# Quadratic composition law for SiGe grown from dichlorosilane and germane

Let a $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ film grow from germane ($\mathrm{GeH_4}$, index G) and dichlorosilane ($\mathrm{SiH_2Cl_2}$, index D), with partial pressures $p_{\mathrm G}$ and $p_{\mathrm D}$. If Ge is incorporated at a rate proportional to $p_{\mathrm G}$, Si at a rate proportional to $x\,p_{\mathrm D}$, and both rates contain the same free-site factor, then the steady Ge fraction obeys

$$\frac{x^2}{1-x}=Kr,\qquad r=\frac{p_{\mathrm G}}{p_{\mathrm D}}, \tag{1}$$

where $K$ is the ratio of the Ge rate constant to the Si rate constant. The solution between 0 and 1 is

$$x=\frac{\sqrt{K^2r^2+4Kr}-Kr}{2}, \tag{2}$$

and it tends to $\sqrt{Kr}$ as $Kr\to0$.

## Problem

A film with $x$ = 0.45 is to be grown at 600 °C, that is $T$ = 873.15 K. The growing surface is a model defined by five premises, which set the range of validity of the results.

1. The gases are ideal, have the temperature of the surface and are not depleted, so their partial pressures at the surface are in the ratio of their molar flows. The pressure $p_{\mathrm D}$ is held fixed when the germane flow is changed.
2. The top layer of the crystal is well mixed and holds $N_s$ atoms per unit area, each with one adsorption site. Its Ge fraction $y$ is a continuous variable, and $x$ denotes the steady value of $y$.
3. A fraction $\theta>0$ of the sites is free of adsorbed hydrogen and chlorine. This fraction is the same on Si and on Ge atoms, and it may depend on $y$, on $T$ and on the pressures.
4. A germane molecule that strikes any free site deposits its Ge atom with probability $s_{\mathrm G}$. A dichlorosilane molecule deposits its Si atom with probability $s_{\mathrm D}$ at a free site on a Ge atom, and with probability zero at a site on a Si atom. Neither molecule reacts at an occupied site.
5. Each deposited atom displaces one randomly chosen atom of the top layer into the film beneath, whose atomic density $n$ is constant. There is no segregation, no diffusion in the film, and no loss of Si or Ge by etching or evaporation.

Flows are given in standard cubic centimetres per minute (sccm), a measure of molar flow. The entries marked as assumed are round parameters of the model, and results that rest on them belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Dichlorosilane partial pressure | $p_{\mathrm D}$ | 20 Pa | given |
| Dichlorosilane flow | $F_{\mathrm D}$ | 200 sccm | given |
| Mole fraction of germane in its supply mixture with hydrogen | $c$ | 0.1 | given |
| Mass of a germane molecule | $m_{\mathrm G}$ | 76.7 amu | given |
| Mass of a dichlorosilane molecule | $m_{\mathrm D}$ | 101.0 amu | given |
| Film thickness | $h$ | 20 nm | given |
| Tolerance on the Ge fraction | $\delta$ | 0.01 | given |
| Reaction probability of germane at $T$ | $s_{\mathrm G}$ | 0.02 | assumed |
| Reaction probability of dichlorosilane at $T$ | $s_{\mathrm D}$ | 0.005 | assumed |
| Free-site fraction in steady growth at the target | $\theta$ | 0.01 | assumed |
| Areal density of the top layer | $N_s$ | 7.0 × 10¹⁸ m⁻² | assumed |
| Atomic density of the film | $n$ | 5.0 × 10²⁸ m⁻³ | assumed |

**(a)** Derive Eqs. (1) and (2), and show that the steady state is approached from any initial composition.

**(b)** Find $K$, the germane pressure and the flow $F$ of the germane mixture that give the target composition.

**(c)** Find the range of $F$ that keeps the Ge fraction within $\pm\delta$ of the target.

**(d)** Find the error of the square-root limit at the target, and the largest $x$ at which its relative error does not exceed $\eta$ = 0.05.

**(e)** Find the steady growth rate and the time needed to add the thickness $h$ at that rate.

**(f)** For growth that starts on pure Si, find the thickness at which the composition enters the tolerance band, and bound the mean Ge fraction of the film.

## Answers

| Part | Result |
|---|---|
| (a) | The deviation from Eq. (2) decays at least as fast as $\exp(-nz/N_s)$ with the grown thickness $z$. |
| (b) | $K$ = 4.59, $p_{\mathrm G}$ = 1.60 Pa, $F$ = 160.4 sccm |
| (c) | $F$ lies between 150.6 sccm and 170.7 sccm. |
| (d) | The limit is too high by 34.8 %; the error stays within $\eta$ up to $x$ = 0.0930. |
| (e) | The rate is 0.145 nm/s and the time is 138 s. |
| (f) | The band is entered at 0.322 nm; the mean Ge fraction lies between 0.4482 and 0.45. |

## Solution

### (a) The composition law

**Statement.** For $r>0$ the top layer has one steady composition between 0 and 1. It is given by Eq. (2), is independent of $\theta$, and attracts every initial composition.

**Proof.** By the Hertz–Knudsen formula, an ideal gas of molecular mass $m_i$ at pressure $p_i$ delivers $p_i/q_i$ molecules to unit area in unit time, where $q_i=\sqrt{2\pi m_ik_{\mathrm B}T}$ and $k_{\mathrm B}$ is the Boltzmann constant. Define the rate constants

$$k_{\mathrm G}=\frac{s_{\mathrm G}}{q_{\mathrm G}},\qquad k_{\mathrm D}=\frac{s_{\mathrm D}}{q_{\mathrm D}},\qquad K=\frac{k_{\mathrm G}}{k_{\mathrm D}}=\frac{s_{\mathrm G}}{s_{\mathrm D}}\sqrt{\frac{m_{\mathrm D}}{m_{\mathrm G}}}. \tag{3}$$

By premises 3 and 4, germane reacts on the fraction $\theta$ of all sites and dichlorosilane on the fraction $y\theta$. The incorporation fluxes, in atoms per unit area and time, are therefore

$$J_{\mathrm{Ge}}=k_{\mathrm G}\,p_{\mathrm G}\,\theta,\qquad J_{\mathrm{Si}}=k_{\mathrm D}\,p_{\mathrm D}\,y\,\theta. \tag{4}$$

The top layer gains Ge at the rate $J_{\mathrm{Ge}}$. By premise 5 it passes atoms to the film at the total rate $J_{\mathrm{Ge}}+J_{\mathrm{Si}}$, and a fraction $y$ of these are Ge, so the film being formed has the composition $y$. With the abbreviation $u=Kr$, the Ge balance of the layer in time $t$ is

$$N_s\frac{dy}{dt}=J_{\mathrm{Ge}}-y\,(J_{\mathrm{Ge}}+J_{\mathrm{Si}})=\theta k_{\mathrm D}p_{\mathrm D}\left[u(1-y)-y^2\right]. \tag{5}$$

The film thickness $z$ increases according to

$$n\frac{dz}{dt}=J_{\mathrm{Ge}}+J_{\mathrm{Si}}=\theta k_{\mathrm D}p_{\mathrm D}\,(u+y). \tag{6}$$

Since $\theta>0$, a steady state requires the bracket in Eq. (5) to vanish. This gives $x^2=u(1-x)$, which is Eq. (1). One factor $x$ in the square comes from the atomic ratio $x/(1-x)=J_{\mathrm{Ge}}/J_{\mathrm{Si}}$, and the other from the Si flux in Eq. (4).

The two roots of $x^2+ux-u=0$ have the product $-u<0$, so one is negative and is rejected. The positive root is Eq. (2), and it lies below 1 because $1-x=x^2/u>0$.

To follow the approach to this root, substitute $u=x^2+ux$ for the constant term of the bracket, which then factorises:

$$u(1-y)-y^2=(x-y)(x+u+y).$$

Dividing Eq. (5) by Eq. (6) removes both $\theta$ and the time:

$$\ell\,\frac{dy}{dz}=(x-y)\left(1+\frac{x}{u+y}\right),\qquad \ell=\frac{N_s}{n}. \tag{7}$$

The length $\ell$ is the thickness of one layer of atoms. The last factor in Eq. (7) exceeds 1 for $0\le y\le1$, so the magnitude of $x-y$ decays at least as fast as $e^{-z/\ell}$. ∎

Because Eq. (2) contains the pressures through their ratio, multiplying both by the same factor leaves $x$ unchanged, even if $\theta$ changes.

### (b) Germane pressure and flow

**Statement.** The target composition requires

$$r=\frac{x^2}{K(1-x)},\qquad p_{\mathrm G}=r\,p_{\mathrm D},\qquad F=\frac{r\,F_{\mathrm D}}{c}. \tag{8}$$

**Proof.** The first two relations are Eq. (1) rearranged. The mixture carries the germane flow $cF$, and premise 1 gives $r=cF/F_{\mathrm D}$, which is the third. ∎

**Evaluation.** The thermal energy is $k_{\mathrm B}T$ = 1.21 × 10⁻²⁰ J, and the masses are $m_{\mathrm G}$ = 1.27 × 10⁻²⁵ kg and $m_{\mathrm D}$ = 1.68 × 10⁻²⁵ kg. Since 1 kg m s⁻¹ equals 1 Pa m² s, Eq. (3) gives

- $k_{\mathrm G}$ = 0.02 / (9.82 × 10⁻²³ kg m s⁻¹) = 2.04 × 10²⁰ m⁻² s⁻¹ Pa⁻¹,
- $k_{\mathrm D}$ = 0.005 / (1.13 × 10⁻²² kg m s⁻¹) = 4.44 × 10¹⁹ m⁻² s⁻¹ Pa⁻¹,
- $K=k_{\mathrm G}/k_{\mathrm D}$ = 4.59, a pure number.

The target fixes $u=x^2/(1-x)$ = 0.3682. Equation (8) then gives

- $r$ = 0.3682 / 4.590 = 0.08021,
- $p_{\mathrm G}$ = 0.08021 × 20 Pa = 1.60 Pa,
- $F$ = 0.08021 × 200 sccm / 0.1 = 160.4 sccm.

This flow of mixture contains 16.0 sccm of germane.

### (c) Flow window

**Statement.** At fixed $K$ the Ge fraction rises monotonically with $r$, with the logarithmic sensitivity

$$\sigma=\frac{d\ln x}{d\ln r}=\frac{1-x}{2-x}, \tag{9}$$

which lies between 0 and 1/2.

**Proof.** The logarithm of Eq. (1) is $2\ln x-\ln(1-x)=\ln K+\ln r$. Its differential is

$$\left(2+\frac{x}{1-x}\right)d\ln x=d\ln r.$$

The bracket equals $(2-x)/(1-x)$ and exceeds 2 for $0<x<1$. Its reciprocal is Eq. (9). ∎

**Evaluation.** At the target $\sigma$ = 0.355. To first order in $\delta$, the allowed relative change of flow is $\pm\delta/(\sigma x)$ = ±6.26 %.

Because $x$ is monotonic in $r$, the edges of the window follow without linearisation from Eq. (8) at $x\pm\delta$:

$$F_\pm=\frac{F_{\mathrm D}}{cK}\,\frac{(x\pm\delta)^2}{1-(x\pm\delta)}. \tag{10}$$

| Ge fraction | $Kr$ | $p_{\mathrm G}$ (Pa) | $F$ (sccm) |
|---|---|---|---|
| 0.44 | 0.3457 | 1.51 | 150.6 |
| 0.45 | 0.3682 | 1.60 | 160.4 |
| 0.46 | 0.3919 | 1.71 | 170.7 |

The flow may fall by 6.10 % or rise by 6.43 %. The prefactor of Eq. (10) cancels in the ratios $F_\pm/F$, so these two percentages are independent of the assumed parameters.

### (d) The square-root limit

**Statement.** The estimate $\sqrt{Kr}$ exceeds $x$ by the relative amount

$$\varepsilon=\frac{\sqrt{Kr}}{x}-1=\frac{1}{\sqrt{1-x}}-1, \tag{11}$$

which tends to zero as $Kr\to0$.

**Proof.** The square root of Eq. (1) is $\sqrt u=x/\sqrt{1-x}$, which gives Eq. (11). It also shows that $x<\sqrt u$, so $x$ and $\varepsilon$ both vanish as $u\to0$. ∎

The corrections to the limit follow from the binomial series, which converges for $u<4$, applied to Eq. (2):

$$x=\sqrt u\,\sqrt{1+\frac u4}-\frac u2=\sqrt u-\frac u2+\frac{u^{3/2}}{8}+O(u^{5/2}).$$

**Evaluation.** At the target the first term is $\sqrt u$ = 0.607, too high by $\varepsilon$ = 34.8 %. Two terms give 0.423 and three give 0.451.

Since $\varepsilon$ increases with $x$, the condition $\varepsilon\le\eta$ is equivalent to

$$x\le1-\frac{1}{(1+\eta)^2}.$$

For the given $\eta$ this means that $x$ is at most 0.0930 and $Kr$ at most 0.00953, so the target lies outside this range. A flow chosen from the square-root limit would use $r=x^2/K$ and amount to 88.2 sccm. By Eq. (2) that flow produces a Ge fraction of 0.360, below the tolerance band.

Over what range of $Kr$ does the square-root limit follow the full composition law? On the logarithmic axes of the plot the limit is a straight line of slope 1/2, while Eq. (2) bends away below it and levels off towards pure Ge. The relative error of the limit reaches 5 % at $Kr$ = 0.00953 and has grown to 34.8 % at the target, $Kr$ = 0.3682.

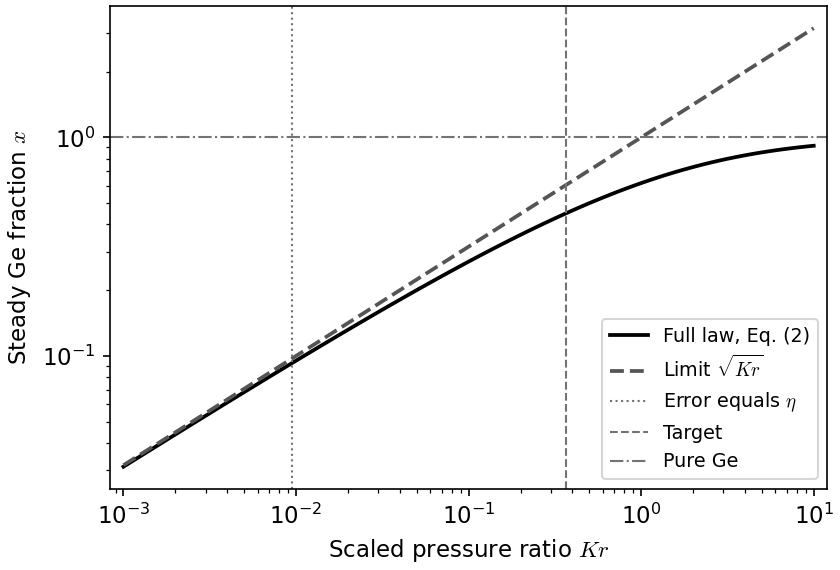

### (e) Growth rate and time

**Statement.** The steady growth rate is

$$v=\frac{\theta k_{\mathrm D}p_{\mathrm D}}{n}\,\frac{x}{1-x}. \tag{12}$$

**Proof.** Put $y=x$ in Eq. (6) and use $u+x=x^2/(1-x)+x=x/(1-x)$. ∎

**Evaluation.** The two fluxes of Eq. (4) are

- $J_{\mathrm{Ge}}$ = 2.04 × 10²⁰ m⁻² s⁻¹ Pa⁻¹ × 1.604 Pa × 0.01 = 3.27 × 10¹⁸ m⁻² s⁻¹,
- $J_{\mathrm{Si}}$ = 4.44 × 10¹⁹ m⁻² s⁻¹ Pa⁻¹ × 20 Pa × 0.45 × 0.01 = 3.99 × 10¹⁸ m⁻² s⁻¹.

The Ge share of their sum is 0.450, which reproduces the target. The rate and the time are

- $v$ = (7.26 × 10¹⁸ m⁻² s⁻¹) / (5.0 × 10²⁸ m⁻³) = 1.45 × 10⁻¹⁰ m/s = 0.145 nm/s,
- $h/v$ = 20 nm / (0.145 nm/s) = 138 s.

The free-site fraction enters Eq. (12) and is absent from Eq. (2). Halving $\theta$ at fixed pressures therefore doubles the growth time and leaves the composition unchanged.

### (f) Start on pure silicon

**Statement.** If $y=0$ at $z=0$ and the pressures are constant, the composition $y<x$ is reached at the thickness

$$z(y)=\frac{\ell}{2-x}\left[\ln\frac{x}{x-y}-(1-x)\ln\left(1+\frac yb\right)\right],\qquad b=\frac{x}{1-x}. \tag{13}$$

The Ge deficit of the whole transient, expressed as a length, is

$$\Delta=\int_0^\infty(x-y)\,dz=\ell\,x\left[1-\ln(2-x)\right]. \tag{14}$$

**Proof.** Since $x+u=b$, inverting Eq. (7) and splitting it into partial fractions gives

$$\frac{1}{\ell}\frac{dz}{dy}=\frac{u+y}{(x-y)(b+y)}=\frac{1}{2-x}\left[\frac{1}{x-y}-\frac{1-x}{b+y}\right].$$

Integration from 0 to $y$ yields Eq. (13). For the deficit, change the variable of integration from $z$ to $y$ and use $u=b-x$:

$$\Delta=\ell\int_0^x\frac{u+y}{b+y}\,dy=\ell\int_0^x\left(1-\frac{x}{b+y}\right)dy=\ell\,x\left[1-\ln\left(1+\frac xb\right)\right].$$

With $x/b=1-x$ this is Eq. (14). ∎

**Evaluation.** The layer thickness is $\ell$ = (7.0 × 10¹⁸ m⁻²) / (5.0 × 10²⁸ m⁻³) = 0.140 nm, and $b$ = 0.818. The tolerance band is entered at $y=x-\delta$ = 0.44, for which Eq. (13) gives $z$ = 0.322 nm, or 2.3 times $\ell$.

Equation (14) gives $\Delta$ = 0.0354 nm. The integrand $x-y$ is positive, so the deficit within the thickness $h$ is smaller than $\Delta$, and the mean Ge fraction of the film lies between $x-\Delta/h$ and $x$. Here $\Delta/h$ = 0.0354 nm / 20 nm = 0.0018, which is less than $\delta$. The mean Ge fraction of the model film thus lies between 0.4482 and 0.45, inside the tolerance band.